# Ballistic-width limit of a diffuse-walled wire

## Statement

A straight metal wire has a convex cross-section $S$ of area $A$ and greatest width $d$, where $d$ is the largest distance between two points of $S$. Its walls scatter electrons diffusely. Let $\lambda$ be the bulk mean free path, $\sigma_0$ the bulk conductivity, and $\sigma$ the conductivity of the wire, defined as the current density averaged over $S$ divided by the axial field. For $d/\lambda\to0$,

$$
\frac{\sigma}{\sigma_0}\;\to\;\frac{3}{8\lambda A}\,I,\qquad 
I=\int_S\! d^2r\int_S\! d^2r'\,\frac{1}{|\mathbf r-\mathbf r'|},
$$

in the sense that the ratio of the two sides tends to 1. Three cross-sections give closed forms.

| Cross-section | Limiting form of $\sigma/\sigma_0$ |
|---|---|
| Circle of diameter $D$ | $D/\lambda$ |
| Square of side $a$ | $\left[\tfrac32\ln(1+\sqrt2)-\tfrac12(\sqrt2-1)\right]a/\lambda$, with the bracket equal to 1.115 |
| Rectangle $w\times h$, diagonal $q=\sqrt{w^2+h^2}$ | $\dfrac{3}{4\lambda}\left[w\,\mathrm{arsinh}\dfrac hw+h\,\mathrm{arsinh}\dfrac wh\right]-\dfrac{q^3-w^3-h^3}{4wh\lambda}$ |

The limiting form is also an upper bound on $\sigma/\sigma_0$ at every $\lambda$. For $\eta=d/(2\lambda)\le1$, its relative excess is controlled by

$$
1-\varepsilon(\eta)\;\le\;\frac{\sigma/\sigma_0}{3I/(8\lambda A)}\;\le\;1,
$$

$$
\varepsilon(\eta)=\frac4\pi\left[\frac{\theta_0-\eta\cos\theta_0}{2}+\eta\ln\frac{1+\cos\theta_0}{\eta}\right],\qquad \theta_0=\arcsin\eta .
$$

## Premises and conventions

1. The wire is infinitely long and uniform along $z$. The vectors $\mathbf r,\mathbf r'$ lie in the cross-sectional plane.
2. The electrons have charge $-e$ with $e>0$, two spin states and an isotropic parabolic band. They are degenerate, so $-\partial f_0/\partial\varepsilon$ is replaced by $\delta(\varepsilon-\varepsilon_F)$, where $f_0$ is the Fermi function.
3. Bulk scattering is described by a relaxation time $\tau$, and $\lambda=v_F\tau$ with $v_F$ the Fermi speed.
4. A weak, uniform, constant field $E$ points along $+z$. The response is taken to first order in $E$, and there is no magnetic field.
5. Electrons leaving a wall have the equilibrium distribution $f_0$. This is the diffuse-wall condition.
6. Motion across the wire is semiclassical: transverse quantisation is not included.

## Proof

### 1. Distribution function

Write $f=f_0+g$, with $g$ of first order in $E$. The force is $-eE$ along $z$, and $\partial f_0/\partial k_z=\hbar v_z\,\partial f_0/\partial\varepsilon$. The steady Boltzmann equation is therefore

$$
\mathbf v_\perp\!\cdot\nabla_\perp g+\frac g\tau=eE\,v_z\frac{\partial f_0}{\partial\varepsilon},
$$

where $\perp$ denotes the components in the cross-sectional plane. To first order in $E$, the velocity in this equation is constant along a trajectory. If $t$ is the time since the electron left the wall, the equation becomes

$$
\frac{dg}{dt}+\frac g\tau=eE\,v_z\frac{\partial f_0}{\partial\varepsilon},\qquad g(0)=0 .
$$

Its solution is

$$
g=eE\tau v_z\frac{\partial f_0}{\partial\varepsilon}\left(1-e^{-t/\tau}\right).
$$

At the Fermi surface $t/\tau=L/\lambda$, where $L$ is the distance from the point considered back to the wall, measured against the velocity.

### 2. Mean conductivity

The local current density is

$$
j_z=-2e\int\frac{d^3k}{(2\pi)^3}\,v_z g .
$$

Let $\theta$ be the angle between the velocity and the $z$ axis, and $d\Omega$ the element of solid angle. With $d^3k=k^2dk\,d\Omega$, $d\varepsilon=\hbar v\,dk$ and $v_z=v_F\cos\theta$, the energy integral gives

$$
j_z=\frac{e^2k_F^2\lambda E}{4\pi^3\hbar}\int d\Omega\,\cos^2\theta\left(1-e^{-L/\lambda}\right).
$$

In the bulk $L\to\infty$, and $\int d\Omega\cos^2\theta=4\pi/3$. Hence, with electron density $n=k_F^3/(3\pi^2)$,

$$
\sigma_0=\frac{e^2k_F^2\lambda}{3\pi^2\hbar}=\frac{ne^2\lambda}{\hbar k_F}.
$$

Averaging $j_z$ over $S$ and dividing by $\sigma_0E$ yields

$$
\frac{\sigma}{\sigma_0}=\frac{3}{4\pi A}\int_S d^2r\int d\Omega\,\cos^2\theta\left(1-e^{-L/\lambda}\right).
\tag{1}
$$

### 3. Projection onto the cross-section

Let $\ell(\mathbf r,\varphi)$ be the distance in the plane from $\mathbf r$ to the boundary in the direction with azimuth $\varphi$. The path back to the wall projects onto such a segment, and its length is $L=\ell/\sin\theta$. The backward direction differs from the azimuth of the velocity by $\pi$. This shift leaves the integral over a full turn unchanged, so $\varphi$ may denote the backward azimuth. Equation (1) becomes

$$
\frac{\sigma}{\sigma_0}=\frac{3}{4\pi A}\int_Sd^2r\int_0^{2\pi}\!d\varphi\int_0^\pi\!d\theta\,\sin\theta\cos^2\theta\left(1-e^{-\ell/(\lambda\sin\theta)}\right).
\tag{2}
$$

### 4. The limit and its error

Put $x=\ell/(\lambda\sin\theta)$. Since $1-e^{-x}\le x$ for $x\ge0$, replacing $1-e^{-x}$ by $x$ in (2) gives an upper bound. The factor $\sin\theta$ cancels, and $\int_0^\pi\cos^2\theta\,d\theta=\pi/2$. The upper bound is

$$
B=\frac{3}{8\lambda A}\int_Sd^2r\int_0^{2\pi}d\varphi\,\ell(\mathbf r,\varphi).
\tag{3}
$$

The error of the replacement obeys two inequalities, $x-(1-e^{-x})\le x$ and $x-(1-e^{-x})\le x^2/2$. Because $\ell\le d$, they combine to

$$
x-(1-e^{-x})\le x\,\min\!\left(1,\frac{\eta}{\sin\theta}\right),\qquad \eta=\frac{d}{2\lambda}.
$$

The right-hand side has the same dependence on $\mathbf r$ and $\varphi$ as the integrand of $B$. Those integrals cancel in the relative error, which leaves

$$
\frac{B-\sigma/\sigma_0}{B}\le\frac2\pi\int_0^\pi\cos^2\theta\,\min\!\left(1,\frac{\eta}{\sin\theta}\right)d\theta .
$$

The integrand is symmetric about $\theta=\pi/2$. For $\eta\le1$ the minimum changes branch at $\theta_0=\arcsin\eta$, so the bound equals

$$
\frac4\pi\left[\int_0^{\theta_0}\cos^2\theta\,d\theta+\eta\int_{\theta_0}^{\pi/2}\frac{\cos^2\theta}{\sin\theta}\,d\theta\right].
$$

The two integrals are

$$
\int_0^{\theta_0}\cos^2\theta\,d\theta=\frac{\theta_0+\eta\cos\theta_0}{2},
$$

$$
\int_{\theta_0}^{\pi/2}\left(\frac1{\sin\theta}-\sin\theta\right)d\theta=\ln\frac{1+\cos\theta_0}{\eta}-\cos\theta_0 .
$$

Their sum, weighted as shown, is $\varepsilon(\eta)$ in the statement. As $\eta\to0$, both $\theta_0$ and $\eta\ln(2/\eta)$ vanish, so $\varepsilon(\eta)\to0$. This proves that $(\sigma/\sigma_0)/B\to1$. The bound depends on the cross-section through $d$ alone, so the convergence is uniform over all convex shapes with the same $d$.

### 5. The double area integral

Use polar coordinates $(\rho,\varphi)$ centred on $\mathbf r$ for the second point $\mathbf r'$. Since $S$ is convex, each ray from $\mathbf r$ stays in $S$ up to $\rho=\ell(\mathbf r,\varphi)$ and does not re-enter it. Therefore

$$
\int_S\frac{d^2r'}{|\mathbf r-\mathbf r'|}
=\int_0^{2\pi}d\varphi\int_0^{\ell(\mathbf r,\varphi)}\frac{\rho\,d\rho}{\rho}
=\int_0^{2\pi}d\varphi\,\ell(\mathbf r,\varphi).
$$

Inserting this into (3) gives $B=3I/(8\lambda A)$, which proves the general result.

### 6. Circle

Fix $\varphi$ and divide a disc of radius $R_c=D/2$ into chords parallel to that direction. A chord at distance $y$ from the centre has length $c=2\sqrt{R_c^2-y^2}$. Along it, $\ell$ runs from 0 to $c$, so the chord contributes $c^2/2$. Hence

$$
\int_S\ell\,d^2r=\int_{-R_c}^{R_c}2(R_c^2-y^2)\,dy=\frac{8R_c^3}{3}.
$$

This value is the same for every $\varphi$. Integration over $\varphi$ multiplies it by $2\pi$. Thus $I=16\pi R_c^3/3$, and

$$
B=\frac{3}{8\pi R_c^2\lambda}\cdot\frac{16\pi R_c^3}{3}=\frac{2R_c}{\lambda}=\frac D\lambda .
$$

### 7. Rectangle and square

For two points in a rectangle $w\times h$, let $x$ and $y$ now denote the absolute differences of their coordinates. Pairs on a segment of length $w$ with separation between $x$ and $x+dx$ have measure $2(w-x)\,dx$, counting both orders. The same holds for $y$ on the segment of length $h$. Consequently

$$
I=4\int_0^w\!dx\int_0^h\!dy\,\frac{(w-x)(h-y)}{\sqrt{x^2+y^2}} .
$$

Set $x=\rho\cos\varphi$ and $y=\rho\sin\varphi$, and split the region along its diagonal at $\alpha=\arctan(h/w)$. For $0\le\varphi\le\alpha$ the radius ends at $w/\cos\varphi$. The radial integral is

$$
\int_0^{w/\cos\varphi}(w-\rho\cos\varphi)(h-\rho\sin\varphi)\,d\rho
=\frac{w^2h}{2\cos\varphi}-\frac{w^3\sin\varphi}{6\cos^2\varphi}.
$$

Using $\int_0^\alpha d\varphi/\cos\varphi=\mathrm{arsinh}(\tan\alpha)$ and $1/\cos\alpha=q/w$, its angular integral is

$$
\frac{w^2h}{2}\,\mathrm{arsinh}\frac hw-\frac{w^2(q-w)}{6}.
$$

The other part follows by exchanging $w$ and $h$. Adding the two parts, multiplying by 4 and using $w^2+h^2=q^2$ gives

$$
I=2wh\left[w\,\mathrm{arsinh}\frac hw+h\,\mathrm{arsinh}\frac wh\right]-\frac23\left(q^3-w^3-h^3\right).
$$

Multiplication by $3/(8wh\lambda)$ produces the rectangular result in the table. For $w=h=a$, the relations $\mathrm{arsinh}\,1=\ln(1+\sqrt2)$ and $q=\sqrt2\,a$ reduce it to the square result. This completes the proof.

## Consequences

**Resistivity in the limit.** Since $\sigma_0/\lambda=ne^2/(\hbar k_F)$, the limiting resistivity is

$$
\rho_{\lim}=\frac{8\hbar k_F\,A}{3I\,ne^2}.
$$

It does not contain $\lambda$. For a round wire it becomes $\rho_{\lim}=\hbar k_F/(ne^2D)$.

**Scaling of resistance.** If all transverse lengths are multiplied by $s$, then $I$ scales as $s^3$ and $A$ as $s^2$. The resistance per length $\rho_{\lim}/A$ therefore scales as $s^{-3}$.

**Shape at fixed area.** The kernel $1/|\mathbf r-\mathbf r'|$ decreases with distance. By the Riesz rearrangement inequality, $I$ at fixed area is largest for a disc, whose diameter is $2\sqrt{A/\pi}$. Thus $B\le 2\sqrt{A/\pi}/\lambda$ for every convex cross-section. In units of $\sqrt A/\lambda$, the limiting conductivity ratio is 1.128 for the disc and 1.115 for the square.

## Round wire at finite mean free path

Equation (2) can be reduced to two integrals for a disc, which gives a direct check on the limit. For a chord of length $c$ and $b=\lambda\sin\theta$,

$$
\int_0^c\left(1-e^{-s/b}\right)ds=c-b\left(1-e^{-c/b}\right).
$$

Write the distance of the chord from the centre as $(D/2)\sin u$. Then $c=D\cos u$, and the chord spacing is $(D/2)\cos u\,du$. With $\kappa=D/\lambda$ and $A=\pi D^2/4$, the symmetry in $u$ and about $\theta=\pi/2$ leads to

$$
\frac{\sigma}{\sigma_0}=\frac{12}{\pi}\int_0^{\pi/2}\!d\theta\,\sin\theta\cos^2\theta\int_0^{\pi/2}\!du\,\cos u\left[\cos u-\frac{\sin\theta}{\kappa}\left(1-e^{-\kappa\cos u/\sin\theta}\right)\right].
\tag{4}
$$

## Numerical illustration

Consider a round model metal wire of diameter $D=$ 30 nm at 20 K. Its assumed electron density is $n=$ 8 × 10²⁸ m⁻³, its assumed band mass is the free-electron mass, and its assumed bulk mean free path at this temperature is $\lambda=$ 3000 nm.

The density gives $k_F=(3\pi^2n)^{1/3}=$ 13.3 nm⁻¹ and a Fermi energy $\varepsilon_F=\hbar^2k_F^2/(2m_e)=$ 6.77 eV. The ratio $k_BT/\varepsilon_F$ is 2.55 × 10⁻⁴, below one thousandth, consistent with the degenerate premise.

The remaining steps are as follows.

1. The bulk resistivity is $\rho_0=\hbar k_F/(ne^2\lambda)=$ 2.28 × 10⁻¹⁰ Ω m.
2. The limiting conductivity ratio is $D/\lambda=$ 0.0100.
3. The limiting wire resistivity is $\rho_{\lim}=\rho_0\lambda/D=$ 2.28 × 10⁻⁸ Ω m.
4. Division by $A=\pi D^2/4$ gives a resistance per length of 3.23 × 10⁷ Ω/m.

For this circle $d=D$, so $\eta=$ 0.00500. The general bound guarantees that $D/\lambda$ exceeds the full conductivity ratio by at most 3.81 % of $D/\lambda$. Numerical integration of (4) gives $\sigma/\sigma_0=$ 0.009787, a shortfall of 2.13 %, which lies within the bound. The corresponding resistivity at the assumed finite mean free path is 2.33 × 10⁻⁸ Ω m. These values belong to the model wire with the stated parameters.

Replacing $1-e^{-x}$ by $x$ in (2) gives the limiting form $D/\lambda$ for a round wire, and the figure shows the full ratio (4) divided by this form, as a function of $D/\lambda$ alone. The full result stays between the two bounds and approaches the upper one as $D/\lambda$ decreases. The vertical line marks the model wire at $D/\lambda=$ 0.0100.

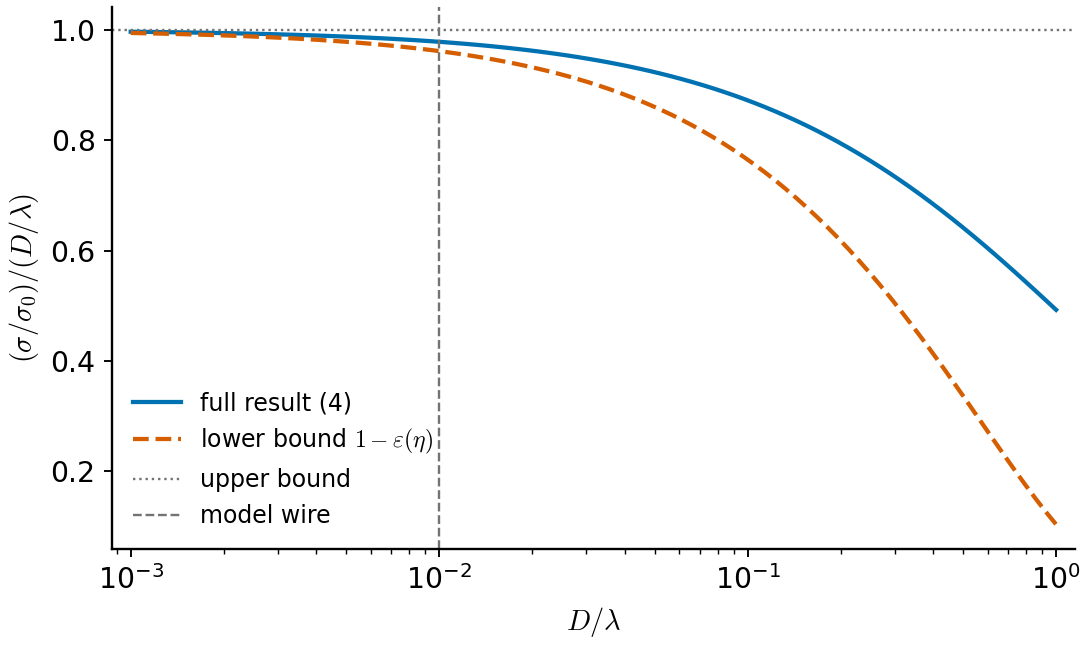

